## Appendix: Thermally averaged channel count of a wide graphene ribbon

**Conventions and premises.** A single graphene layer of width $W$ joins two contacts. Its electrons have the linear dispersion $E=\pm\hbar v\sqrt{k^2+q^2}$, where $k$ is the wavenumber along the ribbon, $q$ the transverse one, $v$ the Fermi velocity, and $E=0$ the Dirac point. The edges mix the two valleys and allow the transverse wavenumbers

$$q_n=\frac{\pi}{W}(n+\alpha),\qquad n=0,\pm1,\pm2,\dots,\qquad 0\le\alpha<1 .$$

Each $n$ gives one conduction branch and one valence branch per spin. Transport is ballistic, the contacts reflect nothing, and the voltage is small enough for linear response. The charge $e$ is positive. The chemical potential $\mu$ is measured from the Dirac point, and

$$f(E)=\frac{1}{1+\exp[(E-\mu)/k_BT]},\qquad \eta=\frac{\mu}{k_BT}.$$

A channel is one mode of one spin, so that a fully open channel contributes $e^2/h$.

### Problem 1. Modes at a fixed energy

Find the number $N(E)$ of modes per spin that propagate at energy $E$, and bound its distance from a continuous function of $E$.

**Solution.** The branches of index $n$ begin at $E=\pm\varepsilon_n$ with $\varepsilon_n=\hbar v|q_n|$. For $|E|>\varepsilon_n$ there are two solutions $k=\pm\sqrt{(E/\hbar v)^2-q_n^2}$, one moving to the right and one to the left. Hence $N(E)$ is the number of integers that satisfy

$$|n+\alpha|<\frac{|E|}{\Delta},\qquad \Delta=\frac{\pi\hbar v}{W}.$$

These integers lie in an open interval of length $\ell=2|E|/\Delta$. If there are $N\ge1$ of them, the first and the last are $N-1$ apart, so $N-1<\ell$; for $N=0$ this holds as well. The nearest integers that are not inside the interval, one on each side, are $N+1$ apart and enclose it, so $N+1\ge\ell$. Therefore

$$\left|N(E)-\frac{2W|E|}{\pi\hbar v}\right|\le 1 .$$

The factor 2 counts positive and negative $q_n$. It takes the place of the valley factor that arises when the valleys are counted separately.

### Problem 2. From modes to conductance

Express the linear conductance through $N(E)$, and find the share of a single subband.

**Solution.** Right-moving states carry the occupation $f_L$ of the left contact, left-moving states the occupation $f_R$ of the right one. A mode has $dk/2\pi$ states per unit length and spin, with velocity $\hbar^{-1}dE/dk$. The velocity cancels the density of states, and each mode carries $(e/h)\,dE$ per energy interval. With two spins the magnitude of the current is

$$I=\frac{2e}{h}\int_{-\infty}^{\infty}N(E)\,[f_L(E)-f_R(E)]\,dE .$$

For a small voltage $V$ the chemical potentials differ by $eV$, and to first order $f_L-f_R=eV(-\partial f/\partial E)$. Thus

$$G=\frac{e^2}{h}M_\Sigma,\qquad M_\Sigma=2\int_{-\infty}^{\infty}N(E)\left(-\frac{\partial f}{\partial E}\right)dE .$$

The number $M_\Sigma$ is the thermally averaged channel count, spin included. Subband $n$ is open for $E>\varepsilon_n$ and for $E<-\varepsilon_n$. Integrating the thermal weight over these two ranges gives $f(\varepsilon_n)$ and $1-f(-\varepsilon_n)$, so that

$$M_\Sigma=2\sum_{n=-\infty}^{\infty}\left[\frac{1}{1+\exp(\varepsilon_n/k_BT-\eta)}+\frac{1}{1+\exp(\varepsilon_n/k_BT+\eta)}\right].$$

The first term belongs to the conduction branch, the second to the valence branch. Both add to the conductance.

### Problem 3. The thermal mean of $|E|$

Evaluate

$$\langle|E|\rangle=\int_{-\infty}^{\infty}|E|\left(-\frac{\partial f}{\partial E}\right)dE .$$

**Solution.** Split the integral at the Dirac point and integrate each part by parts. The boundary terms vanish, because $E$ is zero at one end and the occupation factor decays exponentially at the other. For positive energies

$$\int_0^\infty E\left(-\frac{\partial f}{\partial E}\right)dE=\int_0^\infty f\,dE=k_BT\ln(1+\exp\eta).$$

For negative energies

$$\int_{-\infty}^0(-E)\left(-\frac{\partial f}{\partial E}\right)dE=\int_{-\infty}^0(1-f)\,dE=k_BT\ln(1+\exp(-\eta)).$$

The product of the two arguments is

$$(1+\exp\eta)(1+\exp(-\eta))=2+2\cosh\eta=4\cosh^2\frac{\eta}{2}.$$

The sum of the logarithms is therefore

$$\langle|E|\rangle=k_BT\,L(\eta),\qquad L(\eta)=2\ln\left(2\cosh\frac{\eta}{2}\right).$$

### Problem 4. The conductance of a wide ribbon

Combine the preceding results, and state what "wide" has to mean.

**Solution.** Replace $N(E)$ by the continuous function of Problem 1. The count becomes

$$M=\frac{4W}{\pi\hbar v}\langle|E|\rangle=\frac{4W}{\pi\hbar v}\,2k_BT\ln\left(2\cosh\frac{\mu}{2k_BT}\right),$$

and the conductance per layer is

$$\boxed{G=\frac{4e^2}{h}\,\frac{W}{\pi\hbar v}\,2k_BT\ln\left(2\cosh\frac{\mu}{2k_BT}\right)}$$

The weight $-\partial f/\partial E$ is positive and integrates to 1. The bound of Problem 1 hence survives the thermal average, and the two spins double it:

$$|M_\Sigma-M|\le2 .$$

This holds for every $\alpha$. The relative error of the closed form is at most $2/M$. Since $2\cosh(\eta/2)$ is at least 2 and also at least $\exp(|\eta|/2)$, the function $L$ is at least $2\ln2$ and at least $|\eta|$. Two sufficient bounds follow:

$$\frac{2}{M}\le\frac{\pi\hbar v}{4\ln2\;Wk_BT},\qquad \frac{2}{M}\le\frac{\pi\hbar v}{2W|\mu|}.$$

A ribbon is wide if the subband step $\Delta=\pi\hbar v/W$ is small against $k_BT$ or against $|\mu|$. One of the two conditions suffices.

### Problem 5. Strong doping and neutrality

Find the limits of $G$ for $|\mu|\gg k_BT$ and for $\mu=0$.

**Solution.** Taking the larger exponential out of the hyperbolic cosine gives the identity

$$L(\eta)=|\eta|+2\ln(1+\exp(-|\eta|)).$$

From $0<\ln(1+x)<x$ for $x>0$ it follows that

$$0<L(\eta)-|\eta|<2\exp(-|\eta|).$$

At strong doping $k_BT\,L$ thus tends to $|\mu|$, with an exponentially small remainder, and

$$G\to\frac{4e^2}{h}\,\frac{W|\mu|}{\pi\hbar v}.$$

At neutrality $L(0)=2\ln2$, and

$$G(\mu=0)=\frac{8\ln2\;e^2}{h}\,\frac{Wk_BT}{\pi\hbar v}.$$

The neutral ribbon conducts through thermally populated states of both branches, and its conductance is proportional to temperature as long as $Wk_BT\gg\pi\hbar v$.

### Problem 6. The chemical potential at a given carrier density

Doping fixes the net areal density $n_s\ge0$ of electrons minus holes. Relate $\eta$ to $k_F=\sqrt{\pi n_s}$ in the wide limit.

**Solution.** Allowed wavenumbers are spaced by $\pi/W$ across the ribbon and by $2\pi$ over its length along it. Per unit area and with two spins, this gives $dk\,dq/\pi^2$ states in each branch. A ring of radius $|E|/\hbar v$ in the $(k,q)$ plane then yields the density of states

$$D(E)=\frac{2|E|}{\pi\hbar^2v^2}.$$

At zero temperature, filling up to $\hbar vk_F$ gives $n_s=k_F^2/\pi$, in agreement with the definition of $k_F$. At temperature $T$

$$n_s=\int_0^\infty D(E)\left[f(E)-(1-f(-E))\right]dE .$$

Because $\partial f/\partial\mu=-\partial f/\partial E$, differentiation produces the mean of Problem 3:

$$\frac{\partial n_s}{\partial\mu}=\int_{-\infty}^{\infty}D(E)\left(-\frac{\partial f}{\partial E}\right)dE=\frac{2k_BT}{\pi\hbar^2v^2}L(\eta).$$

The density vanishes at $\mu=0$. With $\eta_0=\hbar vk_F/k_BT$, integration from there gives

$$\eta_0^2=2\int_0^\eta L(t)\,dt .$$

Insert $L(t)=t+2\ln(1+\exp(-t))$. The dilogarithm obeys $\frac{d}{dt}\mathrm{Li}_2(-\exp(-t))=\ln(1+\exp(-t))$ and $\mathrm{Li}_2(-1)=-\pi^2/12$, so

$$\eta_0^2=\eta^2+\frac{\pi^2}{3}+4\,\mathrm{Li}_2(-\exp(-\eta)).$$

For large $\eta$ the last term vanishes and $\eta/\eta_0\to1$. The strong-doping limit of Problem 5 can then be written with the Fermi wavenumber of the density:

$$G\to G_0=\frac{4e^2}{h}\,\frac{Wk_F}{\pi}.$$

### Problem 7. Does heating raise the conductance?

Answer first at fixed $\mu$. Then compare $G$ at fixed $n_s>0$ with its zero-temperature value $G_0$.

**Solution.** At fixed $\mu$ the temperature enters through $T\,L(\mu/k_BT)$, whose derivative is

$$\frac{\partial}{\partial T}\left[T\,L\right]=L(\eta)-\eta\tanh\frac{\eta}{2}.$$

Problem 5 gives $L>|\eta|$, and $|\eta|\ge\eta\tanh(\eta/2)$. The derivative is positive: heating at fixed chemical potential raises the conductance.

At fixed density the ratio to the zero-temperature value is

$$\frac{G}{G_0}=\frac{L(\eta)}{\eta_0}.$$

Its position relative to 1 follows from the sign of $S(\eta)=L^2-\eta_0^2$. With $L'=\tanh(\eta/2)$ and $d(\eta_0^2)/d\eta=2L$,

$$S'(\eta)=2L\left(\tanh\frac{\eta}{2}-1\right)<0 .$$

The function $S$ falls steadily from $S(0)=4\ln^22$ to $S(\infty)=-\pi^2/3$ and has a single zero. Numerical solution places it at $\eta=$ 0.840, which corresponds to $\eta_0=$ 1.56. For smaller $\eta_0$ the thermally created pairs raise $G$ above $G_0$. For larger $\eta_0$ the fall of the chemical potential outweighs them, and $G$ lies below $G_0$. In the strongly doped range, $S\to-\pi^2/3$ gives

$$\frac{G}{G_0}\simeq\sqrt{1-\frac{\pi^2}{3\eta_0^2}} .$$

The two answers differ in sign at strong doping because they hold different quantities fixed.

Does a wide ribbon conduct better when it is heated, if either $\mu$ or $n_s$ is held fixed? The plot shows $G/G_0$ against $k_BT/\hbar vk_F$ for both cases, with the fixed chemical potential set to $\mu=\hbar vk_F$ so that both curves start from the same $G_0$. At fixed $\mu$ the conductance rises throughout, whereas at fixed $n_s$ it first falls, passes a minimum and regains $G_0$ at $k_BT/\hbar vk_F=$ 0.642.

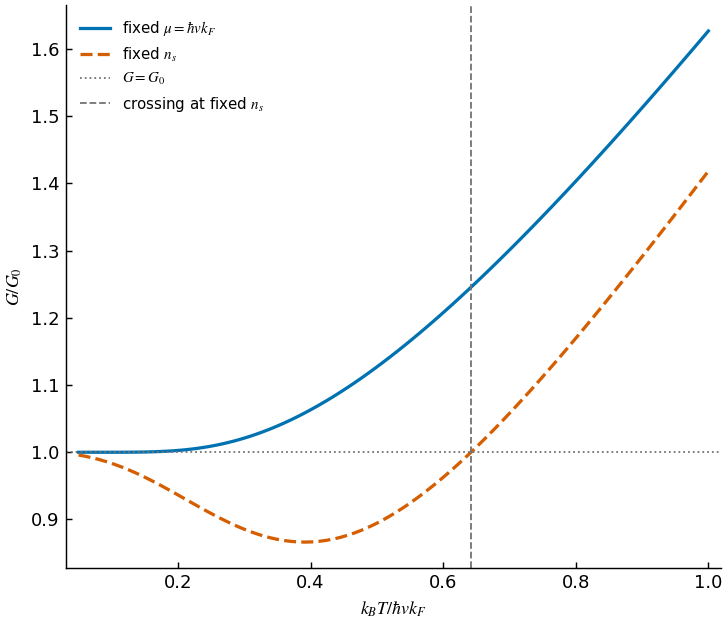

### Problem 8. A ribbon of 200 nm at 400 K

A doped graphene line is 200 nm wide and operates at 400 K. The model assumes a Fermi velocity of 10⁶ m/s and a net electron density of 5 × 10¹² cm$^{-2}$. Find the channel count, the conductance and the ballistic resistance per layer. Check the continuous count against the sum over subbands, and compare with a neutral layer.

**Solution.** *Width.* The subband step is $\Delta=$ 10.3 meV and the thermal energy $k_BT=$ 34.5 meV. Their ratio is 0.300.

*Chemical potential.* The density gives $k_F=$ 0.396 nm$^{-1}$ and $\hbar vk_F=$ 261 meV, hence $\eta_0=$ 7.57. The relation of Problem 6 is solved by $\eta=$ 7.35, which means $\mu=$ 253 meV.

*Count and conductance.* The boxed formula yields

- $M=$ 98.0 channels, spin included,
- $G=(e^2/h)M=$ 3.80 mS,
- $1/G=$ 263 Ω.

*Comparison with zero temperature.* At the same density the limit $4Wk_F/\pi$ gives 101 channels, so that $G/G_0=$ 0.9711. The square-root expression of Problem 7 gives 0.9709. The ratio is below 1, in keeping with a density above the crossing value of 2.12 × 10¹¹ cm$^{-2}$, which follows from the zero of $S$ at this temperature.

*Check against the subbands.* The sum of Problem 2, evaluated at the same $\eta$ for two edge offsets, gives the following channel counts.

| Count | Doped layer | Neutral layer |
|---|---|---|
| Sum, $\alpha=0$ | 98.004 | 18.537 |
| Sum, $\alpha=1/3$ | 98.003 | 18.470 |
| Closed form | 98.004 | 18.487 |

All four sums lie within 2 of the closed form, as Problem 4 requires. For the doped layer that bound amounts to 2.0 % of the count.

*Effect of doping.* The neutral layer has a resistance of 1400 Ω. In this model, doping to the assumed density multiplies the conductance at 400 K by 5.30.